\section{United-atom expansion of the electronic energy}

Two point nuclei of charges $Z_A$ and $Z_B$ are clamped a distance $R$ apart, and the electrons are nonrelativistic. Atomic units are used: lengths in $a_0$, energies in $E_{\rm h}$. The electronic energy $E_{\rm el}(R)$ excludes the nuclear repulsion. At $R=0$ it equals the energy $E_{\rm UA}$ of the united atom of nuclear charge $Z=Z_A+Z_B$, so that NaH goes to Mg. We take the united atom in an S state, nondegenerate apart from spin, with spherical electron density $\rho(r)=\rho(0)+O(r)$, and expand about $R=0$.

\subsection*{General statement}

Put the origin at the centre of nuclear charge, at distances $a=Z_BR/Z$ and $b=Z_AR/Z$ from nuclei $A$ and $B$. An electron at distances $r$, $r_A$, $r_B$ from the origin and the nuclei feels the perturbation
\begin{equation}
w=\frac{Z}{r}-\frac{Z_A}{r_A}-\frac{Z_B}{r_B}.
\end{equation}
The angular average of $1/r_A$ is $1/\max(r,a)$, so nucleus $A$ contributes the first-order energy
\begin{equation}
Z_A\int_0^a\Big(\frac1r-\frac1a\Big)\rho(r)\,4\pi r^2\,dr=\frac{2\pi}{3}\rho(0)Z_Aa^2+O(R^3).
\end{equation}
Nucleus $B$ contributes likewise, and $Z_Aa^2+Z_Bb^2=Z_AZ_BR^2/Z$.

Near the nuclei the perturbation multiplies the wavefunction by $1+f$ for each electron, where to leading order $\nabla^2f=2w$ and hence $f=Zr-Z_Ar_A-Z_Br_B$. Our origin removes the dipole term, so that $w\sim R^2/r^3$ and $f\sim R^2/r$ for $r\gg R$. The leading second-order energy $\rho(0)\int wf\,d^3r$ therefore converges, and rescaling lengths by $R$ shows that it is proportional to $R^3$. Thus
\begin{equation}\label{eq:ua-general}
E_{\rm el}=E_{\rm UA}+CR^2+O(R^3),\qquad C=\frac{2\pi}{3}\rho(0)\frac{Z_AZ_B}{Z},
\end{equation}
with no linear term. Relative to separated fragments of energies $E_A$ and $E_B$, the interaction energy is
\begin{equation}\label{eq:ua-V}
V=\frac{Z_AZ_B}{R}+E_{\rm UA}-E_A-E_B+CR^2+O(R^3).
\end{equation}

\subsection*{One electron, one basis function}

Take one electron with Hamiltonian $H=-\frac12\nabla^2-Z_A/r_A-Z_B/r_B$ and the single basis function
\begin{equation}
\chi=\exp(-Z_Ar_A-Z_Br_B),
\end{equation}
which becomes the united-atom $1s$ orbital at $R=0$. Because $\nabla^2r_A=2/r_A$, and similarly for $r_B$, the Coulomb singularities cancel in $H\chi$:
\begin{equation}\label{eq:ua-U}
H\chi=\Big(-\frac{Z^2}{2}+U\Big)\chi,\qquad
U=Z_AZ_B\,\frac{R^2-(r_A-r_B)^2}{2r_Ar_B}.
\end{equation}
The model energy is $E_\chi=-Z^2/2+\langle U\rangle$, with the average taken over the normalised $\chi^2$.

Introduce $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R\in[-1,1]$. The volume element is proportional to $(\xi^2-\eta^2)\,d\xi\,d\eta$, and
\begin{equation}
U=2Z_AZ_B\frac{1-\eta^2}{\xi^2-\eta^2},\qquad \chi^2=e^{-p\xi-q\eta},
\end{equation}
where $p=ZR$ and $q=(Z_A-Z_B)R$. The integrals factorise. Averages with the weights $e^{-p\xi}$ and $e^{-q\eta}$, denoted by bars, are
\begin{equation}
\overline{\xi^2}=1+\frac2p+\frac{2}{p^2},\qquad
\overline{\eta^2}=1-2g,\qquad
g=\frac{q\coth q-1}{q^2}=\frac13-\frac{q^2}{45}+\dots
\end{equation}
Since $\langle U\rangle=2Z_AZ_B(1-\overline{\eta^2})/(\overline{\xi^2}-\overline{\eta^2})$, the closed form is
\begin{equation}\label{eq:ua-model}
E_\chi=-\frac{Z^2}{2}+\frac{2Z_AZ_B\,gp^2}{1+p+gp^2}.
\end{equation}

\subsection*{Comparison with the general statement}

For $ZR\ll1$, Eq.~\eqref{eq:ua-model} gives
\begin{equation}\label{eq:ua-series}
E_\chi=-\frac{Z^2}{2}+C_1R^2(1-ZR)+O(R^4),\qquad C_1=\frac23Z_AZ_BZ^2.
\end{equation}
The united atom has $E_{\rm UA}=-Z^2/2$ and $\rho(0)=Z^3/\pi$, for which Eq.~\eqref{eq:ua-general} yields the same coefficient, $C=C_1$.

The cubic term is also that of the true ground state. By Eq.~\eqref{eq:ua-U}, the nodeless function $\chi$ is the ground state of $H-U$, with eigenvalue $-Z^2/2$. The triangle inequality gives $U\ge0$, so the variational principle implies
\begin{equation}\label{eq:ua-bounds}
-Z^2/2\le E_{\rm el}\le E_\chi .
\end{equation}
Moreover, $U\le\frac14Z_AZ_BR^2(r_A^{-2}+r_B^{-2})$. Hardy's inequality, $\langle r_A^{-2}\rangle\le8\langle T\rangle$ for any state of finite kinetic energy $\langle T\rangle$, holds about either nucleus and gives $\langle U\rangle\le4Z_AZ_BR^2\langle T\rangle$. Thus $U$ is a perturbation of relative order $R^2$ on a level whose gap tends to $3Z^2/8$. As $E_\chi$ contains its first order, $E_{\rm el}-E_\chi=O(R^4)$.

For H$_2^+$, where $q=0$ and $g=1/3$, it follows that
\begin{equation}
E_\chi=-2+\frac{8R^2}{3+6R+4R^2},\qquad
E_{\rm el}=-2+\frac83R^2-\frac{16}{3}R^3+O(R^4).
\end{equation}

\subsection*{NaH going to Mg}

With $Z_A=11$ and $Z_B=1$ the model describes one electron bound to the nuclei of NaH, with united atom Mg$^{11+}$. The fragments are Na$^{10+}$, with $E_A=-Z_A^2/2$, and a proton, with $E_B=0$. Equations~\eqref{eq:ua-V} and \eqref{eq:ua-series} give
\begin{equation}
V=\frac{11}{R}-11.5+1056\,R^2-12672\,R^3+O(R^4).
\end{equation}
The table compares the closed-form rise above $E_{\rm UA}=-72\,E_{\rm h}$ with its two truncations, all in $E_{\rm h}$.

\begin{center}
\begin{tabular}{ccrrr}
\hline
$R/a_0$ & $ZR$ & $E_\chi-E_{\rm UA}$ & $C_1R^2$ & $C_1R^2(1-ZR)$\\
\hline
0.002 & 0.024 & 0.00412 & 0.00422 & 0.00412\\
0.01 & 0.120 & 0.09382 & 0.10560 & 0.09293\\
0.05 & 0.600 & 1.51161 & 2.64000 & 1.05600\\
0.1 & 1.200 & 3.74116 & 10.56000 & -2.11200\\
\hline
\end{tabular}
\end{center}

The length scale of the expansion is the united-atom $1s$ radius, $a_0/Z=4.41$ pm. The quadratic term exceeds the closed-form rise by one tenth at $R=0.00804\,a_0$. For $ZR>1$, as in the last row, the cubic truncation is negative and violates the lower bound in Eq.~\eqref{eq:ua-bounds}.

The rise $E_\chi-E_{\rm UA}$ is plotted against $R$ together with its two truncations, for one electron with $Z_A=11$ and $Z_B=1$. The three curves merge for $ZR\ll1$; at larger $R$ the quadratic term climbs above the closed form, while the cubic truncation turns over and crosses zero at $R=1/Z=0.0833\,a_0$. By Eq.~\eqref{eq:ua-bounds}, the true one-electron rise lies between the zero line and the closed-form curve.

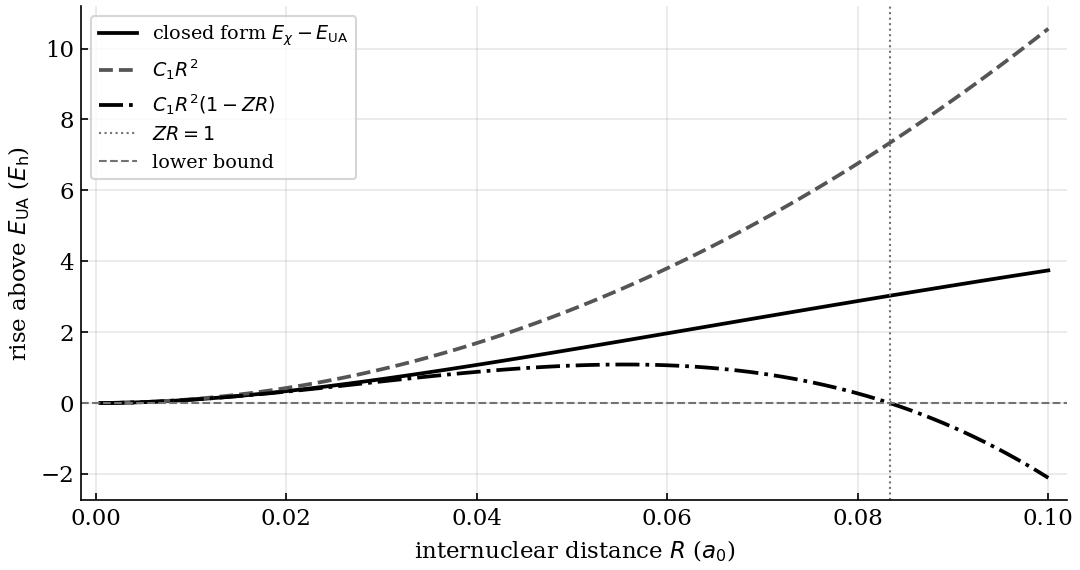

For all twelve electrons, assume as a model density that of $1s^22s^22p^63s^2$ in hydrogenic orbitals of unscreened charge $Z=12$. Each $ns$ electron contributes $Z^3/(\pi n^3)$ at the nucleus, and the $p$ orbitals vanish there. Hence
\begin{equation}
\rho(0)=\frac{2Z^3}{\pi}\Big(1+\frac18+\frac1{27}\Big)=1278\,a_0^{-3},
\end{equation}
and Eq.~\eqref{eq:ua-general} gives $C=2454\,E_{\rm h}/a_0^2$ for this model of NaH. The $1s$ pair supplies $2C_1$, which is 86 per cent of the total.